Translation averaging of the atom density: from a structureless constant to atom-centred pair densities

Student: I want to describe a set of atoms by a function that does not care where I put the origin. I have the atom density, so I average it over all translations and I am done. Why would I need pairs?

Lecturer: Carry out your average and see what is left. First the premises. There are N atoms at positions r_i, with N finite for now. Each atom carries a normalised Gaussian in three dimensions,

g_σ(x) = (2πσ²)^(−3/2) exp(−|x|²/(2σ²)), with ∫ g_σ(x) d³x = 1,

and the density is

ρ(x) = Σ_i g_σ(x − r_i).

A translation by t turns ρ(x) into ρ(x + t). By "translation average" I mean the integral over all t, without division by a volume. Now do yours.

Student: I integrate term by term. In term i I substitute u = x + t − r_i, at fixed x, so d³t = d³u:

∫ ρ(x + t) d³t = Σ_i ∫ g_σ(u) d³u = N.

That is independent of the origin, as I wanted.

Lecturer: It is also independent of every r_i. Move any atom anywhere and N stays the same. The average has removed the origin and the structure together.

Student: Then I multiply two densities, at x and at x′, and average those. But the average of each factor is N, so I get N². Still nothing.

Lecturer: You averaged each factor with its own translation. That is a double integral over independent t and t′, and it does give N². Use one common t for both factors:

P(x, x′) = ∫ ρ(x + t) ρ(x′ + t) d³t.

The two probe points now move together, so their separation is kept. Insert the sums:

P(x, x′) = Σ_i Σ_j ∫ g_σ(x + t − r_i) g_σ(x′ + t − r_j) d³t.

Student: I substitute u = x + t − r_i again. The second argument becomes

x′ + t − r_j = u + (x′ − x) − (r_j − r_i).

Lecturer: Fix the signs by convention here. Let s = x′ − x be the probe vector and r_ij = r_j − r_i the vector from atom i to atom j. With b = s − r_ij, each term is

∫ g_σ(u) g_σ(u + b) d³u.

Complete the square in the exponent:

|u|² + |u + b|² = 2|u + b/2|² + |b|²/2.

Student: Expanding the right side gives 2|u|² + 2u·b + |b|²/2 + |b|²/2, which matches the left. So the product of the two exponentials is

exp(−|u + b/2|²/σ²) exp(−|b|²/(4σ²)).

The integral over u of the first factor is (πσ²)^(3/2).

Lecturer: Collect the prefactors:

(2πσ²)^(−3) (πσ²)^(3/2) = (4πσ²)^(−3/2).

That is the normalisation of a Gaussian whose variance per axis is 2σ². Hence

∫ g_σ(u) g_σ(u + b) d³u = (4πσ²)^(−3/2) exp(−|b|²/(4σ²)) = g_(√2σ)(b),

and the translation average is

P(s) = Σ_i Σ_j g_(√2σ)(s − r_ij).

It depends on x and x′ through s alone. If all atoms are shifted by the same vector, every r_ij is unchanged, and so is P.

Student: You promised something atom-centred. I see a double sum over pairs, and nobody chose a centre.

Lecturer: Group the sum by its first index:

P(s) = Σ_i ρ_i(s), with ρ_i(s) = Σ_j g_(√2σ)(s − r_ij).

In ρ_i the atom i sits at s = 0 and every atom j sits at its position relative to i. That is a density centred on atom i. The common translation leaves only the relative vectors r_ij, and grouping by the first index makes atom i the centre.

Student: I object to the width. If I stand on atom i and look at ρ, I see Gaussians of width σ, not √2σ.

Lecturer: You see width σ if you stand at the exact point r_i. In the average, atom i is itself a Gaussian cloud, and the two variances add: σ² + σ² = 2σ². If you want atom-centred densities of width w, start from σ = w/√2. The formula then gives g_w(s − r_ij).

Student: And the terms with i = j? An atom is not its own neighbour.

Lecturer: They belong to the integral. For i = j we have r_ii = 0, so the N self-terms add up to N g_(√2σ)(s). They contain no interatomic vector, so they carry no structural information beyond N. I keep them, because dropping them would break the equality with the integral.

Student: Fine. But if I rotate the structure, P(s) changes. I want that dependence gone too.

Lecturer: Then average over rotations. Let Q be a proper rotation, drawn with the uniform measure on the rotation group. Rotating the structure replaces each r_ij by Q r_ij. Define

P̄(s) = Σ_i Σ_j ⟨g_(√2σ)(s − Q r_ij)⟩_Q.

Student: You average each pair separately. In the real structure all pairs turn together, with one Q.

Lecturer: One Q does act on all of them. But P is a sum, and the average of a sum is the sum of the averages, whether or not the terms are correlated. So each term may be averaged by itself. No term contains the angle between two different pair vectors explicitly; it can act only through the distances |r_ij|.

Write r = |s| and d = |r_ij|, and take both nonzero. Under the uniform measure the direction of Q r_ij is uniform on the sphere. Let θ be its angle with s and w = cos θ. The area element on the unit sphere is sin θ dθ dφ, so w is uniform between −1 and 1 and has probability density 1/2. Then

|s − Q r_ij|² = r² + d² − 2rdw.

Student: So the average of the exponential is

(1/2) ∫ from −1 to 1 of exp(−(r² + d² − 2rdw)/(4σ²)) dw.

I pull out the part without w. What remains in the exponent is zw with z = rd/(2σ²), and

(1/2) ∫ from −1 to 1 of exp(zw) dw = (exp(z) − exp(−z))/(2z) = sinh(z)/z.

Lecturer: Put it together:

P̄(r) = (4πσ²)^(−3/2) Σ_i Σ_j exp(−(r² + d_ij²)/(4σ²)) sinh(z_ij)/z_ij, with z_ij = r d_ij/(2σ²).

Here d_ij = |r_ij|. For d_ij = 0 or r = 0 the integrand exp(zw) is 1, so the factor sinh(z)/z takes its limit 1. The self-terms are included in the same formula that way.

Student: A sinh grows exponentially. That looks dangerous for distant atoms.

Lecturer: Combine it with the Gaussian in front. Since 1/(2z) = σ²/(rd), and r² + d² ∓ 2rd = (r ∓ d)²,

exp(−(r² + d²)/(4σ²)) sinh(z)/z = (σ²/(rd)) [exp(−(r − d)²/(4σ²)) − exp(−(r + d)²/(4σ²))].

Both exponents are negative or zero, so nothing grows. Multiply by the area 4πr² and the prefactor to get the radial density of one pair:

k(r, d) = (r/(2√π σ d)) [exp(−(r − d)²/(4σ²)) − exp(−(r + d)²/(4σ²))].

For d = 0 the same multiplication gives

k(r, 0) = (r²/(2√π σ³)) exp(−r²/(4σ²)).

Student: Can I read k as a count?

Lecturer: Yes. The Gaussian g_(√2σ)(s − Q r_ij) integrates to 1 over all s for every Q, so its rotational average does too. In spherical coordinates that says

∫ from 0 to ∞ of k(r, d) dr = 1.

Each ordered pair contributes one unit of area, spread around its distance d.

Student: Now apply it to a rock-salt oxide. I see two problems at once. The density does not know Mg from O, and the crystal is infinite, so your integral over t diverges.

Lecturer: Take them in order. For the species, give each one its own density,

ρ^A(x) = Σ over i in A of g_σ(x − r_i),

and average products of two such densities. The steps above did not use that both factors contain the same atoms. So channel AB is

P^AB(s) = Σ over i in A, Σ over j in B, of g_(√2σ)(s − r_ij).

Student: That makes four channels for two species: AA, BB, AB and BA.

Lecturer: Two of them are tied together. Since r_ji = −r_ij and the Gaussian is even, P^BA(s) = P^AB(−s). After the rotational average the sign of s drops out, and AB equals BA. At most three different channels remain.

Now the infinite crystal. Replace the integral over all t by an integral over one primitive cell C. Write each A site as r_i + L, with i in the cell and L a lattice vector:

∫ over C of ρ^A(x + t) ρ^B(x′ + t) d³t = Σ over i in A within C, Σ over L, Σ over all j in B, of ∫ over C of g_σ(x + t − r_i − L) g_σ(x′ + t − r_j) d³t.

Student: And the sum over L is still infinite.

Lecturer: It is what restores the full integral. For fixed L, relabel the B sites by r_j → r_j + L. This maps the B sites onto themselves. Then both Gaussians depend on t − L, so the integral over C becomes an integral over C shifted by −L. These shifted cells fill space once. All terms are positive, so the order of sums and integrals may be exchanged, and

P^AB(s) per cell = Σ over i in A within C, Σ over all j in B, of g_(√2σ)(s − r_ij).

The first atom runs over one cell and the second over the whole crystal.

Student: So for rock salt, with one cation and one anion in the primitive cell, the sum over i has a single term.

Lecturer: Right. The per-cell channel is then the atom-centred density of one ion. Place that ion at the origin. With cubic lattice constant a, all ions sit at (a/2)(n₁, n₂, n₃) with integers n₁, n₂, n₃. Ions of the other species have n₁ + n₂ + n₃ odd, ions of the same species have it even. Set m = n₁² + n₂² + n₃². The distance is d = (a/2)√m. A square has the same parity as its root, so odd m belongs to the cation-anion channel and even m to the anion-anion channel, when the ion at the origin is an anion.

Student: With a cation at the origin, the odd m give the same channel?

Lecturer: They do, by the equality of AB and BA that we just derived. The even m then belong to the cation-cation channel. It has the same relative positions and the same σ as the anion-anion channel, so the two coincide, and two different channels are left to compute.

Student: Then give me numbers. What is a for MgO?

Lecturer: I take a model crystal with the rock-salt arrangement of Mg and O and assume a = 0.42 nm. The Gaussian width is assumed as σ = 0.02 nm, and I keep pairs up to an assumed cutoff r_c = 1.2 a. The results belong to this model. The cutoff admits m ≤ 2r_c/a squared, that is m ≤ 5.76, so the shells are m = 0 to 5. Count them.

Student: For m = 0 there is the ion itself. For m = 1, three axes and two signs. For m = 2, three places for the zero and four sign choices. For m = 3, eight sign choices. For m = 4, the entries are ±2, 0, 0, again three axes and two signs. For m = 5, the entries are ±2, ±1, 0, with six arrangements and four sign choices.

Lecturer: That gives this list.

Cation-anion channel:
m = 1: d = 0.210 nm, 6 ions
m = 3: d = 0.364 nm, 8 ions
m = 5: d = 0.470 nm, 24 ions

Anion-anion channel:
m = 0: d = 0, the self-term
m = 2: d = 0.297 nm, 12 ions
m = 4: d = 0.42 nm, 6 ions

For the evaluation use the scaled distance y = 2r/a and the ratio p = a/(2σ) = 10.5. With n_m ions in shell m ≥ 1, the shell contributes

n_m k = (n_m/(2√π σ)) (y/√m) [exp(−p²(y − √m)²/4) − exp(−p²(y + √m)²/4)],

and the self-term contributes (p²y²/(2√π σ)) exp(−p²y²/4). Let D(r) be the sum of these contributions in one channel. It is a number of ions per length.

Student: I evaluate both channels at the first cation-anion distance, y = 1, and at the first anion-anion distance, y = √2.

At r = a/2:
cation-anion D = 84.6 nm⁻¹
anion-anion D = 1.06 nm⁻¹

At r = a/√2:
cation-anion D = 6.75 nm⁻¹
anion-anion D = 169 nm⁻¹

The larger channel changes from one distance to the other, as the shells say it should. But there is no cation-anion pair at a/√2. Why is that entry not zero?

Lecturer: Because each shell is spread around its distance by the Gaussian width. At r = a/√2 the shell m = 1 reaches up from below and contributes 1.06 nm⁻¹, and the shell m = 3 reaches down from above and contributes 5.69 nm⁻¹. The shell m = 5 supplies less than a thousandth of the total.

The distance r is varied here at fixed a = 0.42 nm and σ = 0.02 nm, and D(r) is plotted for both channels. The cation-anion curve has a peak near a/2 and the anion-anion curve a higher one near a/√2. At a/√2 the cation-anion curve lies in the valley between two of its own peaks, where it is low but not zero.

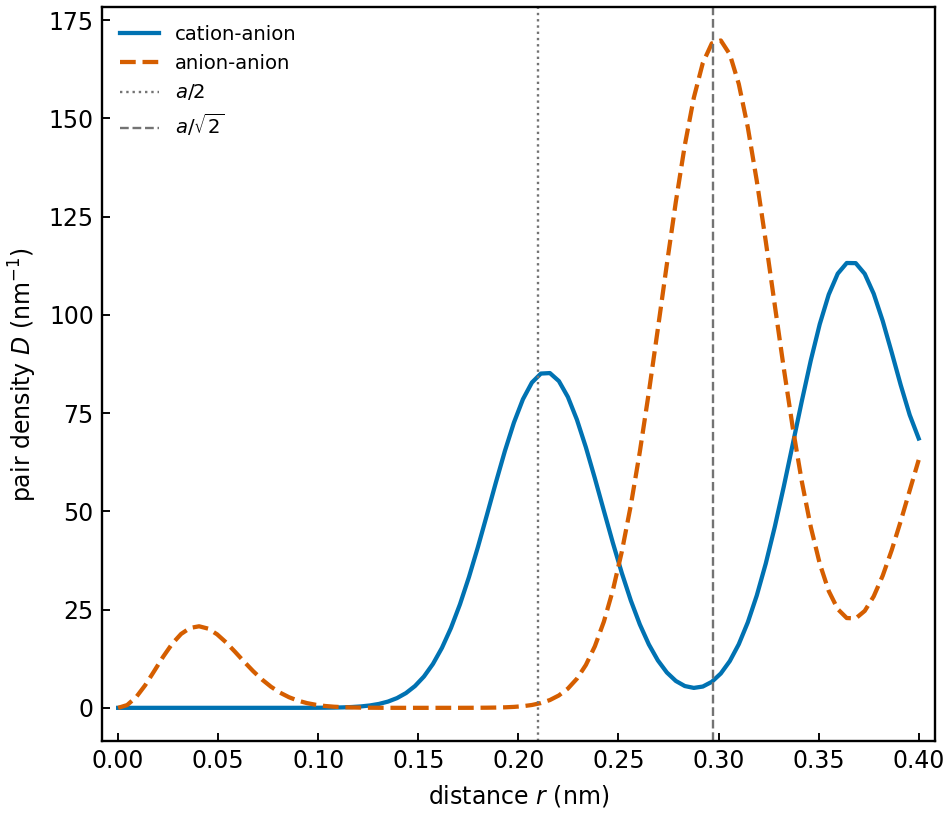

Student: And if I had stopped at my first average?

Lecturer: Per primitive cell, it would have given 1 for the cations and 1 for the anions, whatever a is. The common translation of two densities is what brought the distances in: the pair densities in this list contain a in every shell except the self-term.